## Retardance and noise of a rotating-retarder polarimeter inferred from calibration data

### Problem

The polarization-state analyzer of an ellipsometer for thin films consists of a lossless linear retarder, turned through one revolution in equal steps, and a fixed ideal linear polarizer before a linear detector. The retardance $d$ lies between $0$ and $180^\circ$ and is unknown. Each reading carries independent Gaussian noise of zero mean and unknown standard deviation $\sigma$, the same in all runs.

Two calibration runs of $N=$ 360 readings each are made, one with fully circularly polarized light ($S_3=S_0$) and one with light fully linearly polarized along the polarizer axis ($S_1=S_0$). The readings are fitted by least squares to

$$I(\theta)=A_0+B_2\sin2\theta+A_4\cos4\theta+B_4\sin4\theta .$$

The values below were made for this exercise and rounded as data are.

| Run | Quantity | Value |
|---|---|---|
| circular | $A_0$ | 500.3 mV |
| circular | $B_2$ | −86.5 mV |
| circular | residual sum of squares $Q$ | 9120 mV² |
| linear | $A_0'$ | 503.6 mV |
| linear | $A_4'$ | 496.5 mV |

Find (a) $d$ and the strength $S_0$ of the circular beam, (b) $\sigma$, and (c) the summed variance of the four Stokes parameters in a later measurement with $N$ readings. By what factor would the optimum retardance lower that variance? Give standard errors for the inferred quantities.

### Signal model

Angles are measured from the polarizer axis. The sign convention for $S_3$ is that a retarder at $\theta=0$ maps $S_2$ to $S_2\cos d+S_3\sin d$. Rotating into the retarder frame, applying the retardance and rotating back gives the output component

$$S_1^{\rm out}=S_1(\cos^22\theta+\sin^22\theta\cos d)+S_2\sin2\theta\cos2\theta\,(1-\cos d)-S_3\sin2\theta\sin d .$$

The polarizer transmits $I=\tfrac12(S_0+S_1^{\rm out})$. With $p=\cos^2(d/2)$ and $q=\sin^2(d/2)=1-p$,

$$I(\theta)=\tfrac12\left[S_0+pS_1+qS_1\cos4\theta+qS_2\sin4\theta-S_3\sin d\,\sin2\theta\right].$$

Stokes parameters are expressed in detector millivolts.

### (a) Retardance and beam strength

For the circular run, $A_0=S_0/2$ and $B_2=-(S_0/2)\sin d$, so

$$b\equiv-\frac{B_2}{A_0}=\sin d .$$

This has two solutions, $d$ and $180^\circ-d$. For the linear run, $A_0'=S_0'(1+p)/2$ and $A_4'=S_0'q/2$, where $S_0'$ is that beam's strength. Hence

$$r\equiv\frac{A_4'}{A_0'}=\frac{1-p}{1+p},\qquad \cos d=2p-1=\frac{1-3r}{1+r}.$$

The data give $r=$ 0.9859, above $1/3$, so $\cos d<0$ and the larger solution applies:

$$d=180^\circ-\arcsin b .$$

With $b=$ 0.1729, the retardance is $d=$ 170.04°, and $S_0=2A_0=$ 1000.6 mV.

### (b) Noise and its effect on the retardance

Four coefficients were fitted, so the noise estimate is

$$\hat\sigma=\sqrt{\frac{Q}{N-4}}=\text{5.06 mV}.$$

For Gaussian noise $Q/\sigma^2$ has a chi-squared distribution with $N-4$ degrees of freedom. Its variance is $2(N-4)$, so the relative standard error of $\hat\sigma^2$ is $\sqrt{2/(N-4)}$. To first order that of $\hat\sigma$ is half as large, which gives 0.19 mV.

The fitted functions are orthogonal over the equally spaced angles. The mean square of $1$ is 1 and that of each sine or cosine is $1/2$. Therefore

$$\operatorname{var}A_0=\frac{\sigma^2}{N},\qquad \operatorname{var}B_2=\operatorname{var}A_4=\frac{2\sigma^2}{N},$$

with zero covariances. The standard error of $S_0$ is $2\hat\sigma/\sqrt N=$ 0.53 mV. Since $\delta b=-(\delta B_2+b\,\delta A_0)/A_0$ and $\delta d=\delta b/\cos d$ to first order,

$$\sigma_d=\frac{\sigma}{\sqrt N\,A_0}\,\frac{\sqrt{2+b^2}}{|\cos d|}.$$

This gives 0.044°. Rounding errors of at most 0.05 mV in each coefficient can shift $d$ by at most $(1+b)/(A_0|\cos d|)$ times that amount, or 0.0068°, to first order.

The linear run alone gives $d=$ 170.33°. Differentiating $r(p)$ with $dp/dd=-\tfrac12\sin d$ yields $dr/dd=\sin d/(1+p)^2$, hence

$$\sigma_d^{\rm lin}=\frac{\sigma}{\sqrt N\,A_0'}\,\frac{(1+p)^2\sqrt{2+r^2}}{\sin d},$$

which is 0.32°. The two results differ by less than their combined standard error. The small $\sin d$ in the denominator makes the linear run the less precise source of $d$, so the circular result is retained.

### (c) Variance of the Stokes parameters

In a later measurement $d$ is treated as known. The model gives $S_1=2A_4/q$, $S_2=2B_4/q$, $S_3=-2B_2/\sin d$ and $S_0=2A_0-pS_1$. The coefficient variances then yield

$$\operatorname{var}S_1=\operatorname{var}S_2=\frac{8\sigma^2}{Nq^2},\qquad \operatorname{var}S_3=\frac{8\sigma^2}{N\sin^2d},\qquad \operatorname{var}S_0=\frac{4\sigma^2}{N}\left(1+\frac{2p^2}{q^2}\right).$$

Because $\sin^2d=4pq$, their sum is

$$T=\frac{4\sigma^2}{N}V,\qquad V=1+\frac{4+2p^2}{q^2}+\frac1{2pq}.$$

**Optimum.** Differentiation gives

$$\frac{dV}{dp}=\frac{8+4p}{q^3}-\frac{1-2p}{2p^2q^2}
=\frac{(2p+1)(4p^2+5p-1)}{2p^2q^3}.$$

There is one zero in $0<p<1$, and $V$ diverges at both ends, so this zero is the minimum:

$$p_{\rm opt}=\frac{\sqrt{41}-5}{8},\qquad \cos d_{\rm opt}=\frac{\sqrt{41}-9}{4}.$$

Thus $d_{\rm opt}=$ 130.5° and $V_{\rm min}=$ 10.43.

**Lower bound.** Write each reading as $\tfrac12 f^{\mathsf T}S$, where $f=(1,\mathbf n)$ and $|\mathbf n|=1$, and let $G$ be the mean of $ff^{\mathsf T}$. Then $V=\operatorname{tr}G^{-1}$. The first diagonal element of $G^{-1}$ is at least $1/G_{00}=1$. The $3\times3$ polarization block of $G$ has trace 1. The corresponding block of $G^{-1}$ is the inverse of a Schur complement no larger than that block, so its trace is at least $3^2/1=9$. Hence $V\ge10$ for any set of such readings that determines all four Stokes parameters.

**Comparison.** With the inferred $\hat\sigma$ and the same $N$, the predicted standard deviations are:

| Quantity | Inferred $d$ | Optimum $d$ |
|---|---|---|
| $S_0$ (mV) | 0.534 | 0.557 |
| $S_1$, $S_2$ (mV) | 0.760 | 0.915 |
| $S_3$ (mV) | 4.36 | 0.992 |
| $V$ | 72.0 | 10.43 |

At the inferred retardance, $S_3$ contributes 93.0 percent of the summed variance. The optimum lowers the $S_3$ noise and raises that of the other three parameters.

How does the retardance divide the summed variance among the Stokes parameters? The plot shows $V$ against $d$ with the part due to $S_3$ and the part due to the other three, all in units of $4\sigma^2/N$, so that the curves hold for any fixed noise level and number of readings. The other three parameters dominate at small retardance and $S_3$ near half-wave retardance; the optimum lies between, while the inferred $d=$ 170.04° lies on the steep branch set by $S_3$.

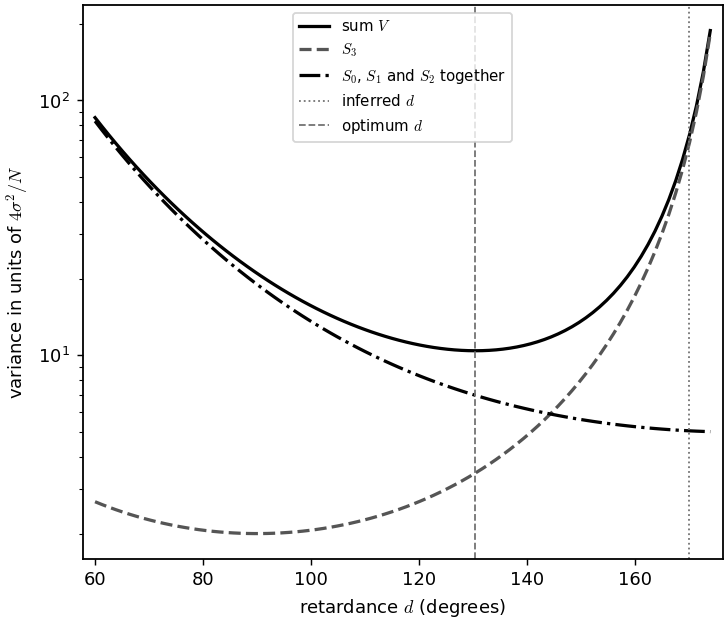

The error of $T$ comes from $\hat\sigma^2$ and $d$. For Gaussian noise the residual sum is independent of the fitted coefficients, so to first order

$$\left(\frac{\sigma_T}{T}\right)^2=\frac{2}{N-4}+\left(\frac{1}{V}\frac{dV}{dd}\,\sigma_d\right)^2,\qquad
\frac{dV}{dd}=-\frac{\sin d}{2}\frac{dV}{dp}.$$

The result is $T=$ 20.5 mV² with standard error 1.5 mV². The noise estimate contributes more to this error than the retardance does.

The factor sought is $V/V_{\rm min}=$ 6.90. The noise level cancels from it, so its standard error, 0.056, comes from $d$ alone. Since $T\propto1/N$ at fixed $\sigma$, the same factor gives the increase in the number of readings with which the present retarder would match the summed variance of the optimum one.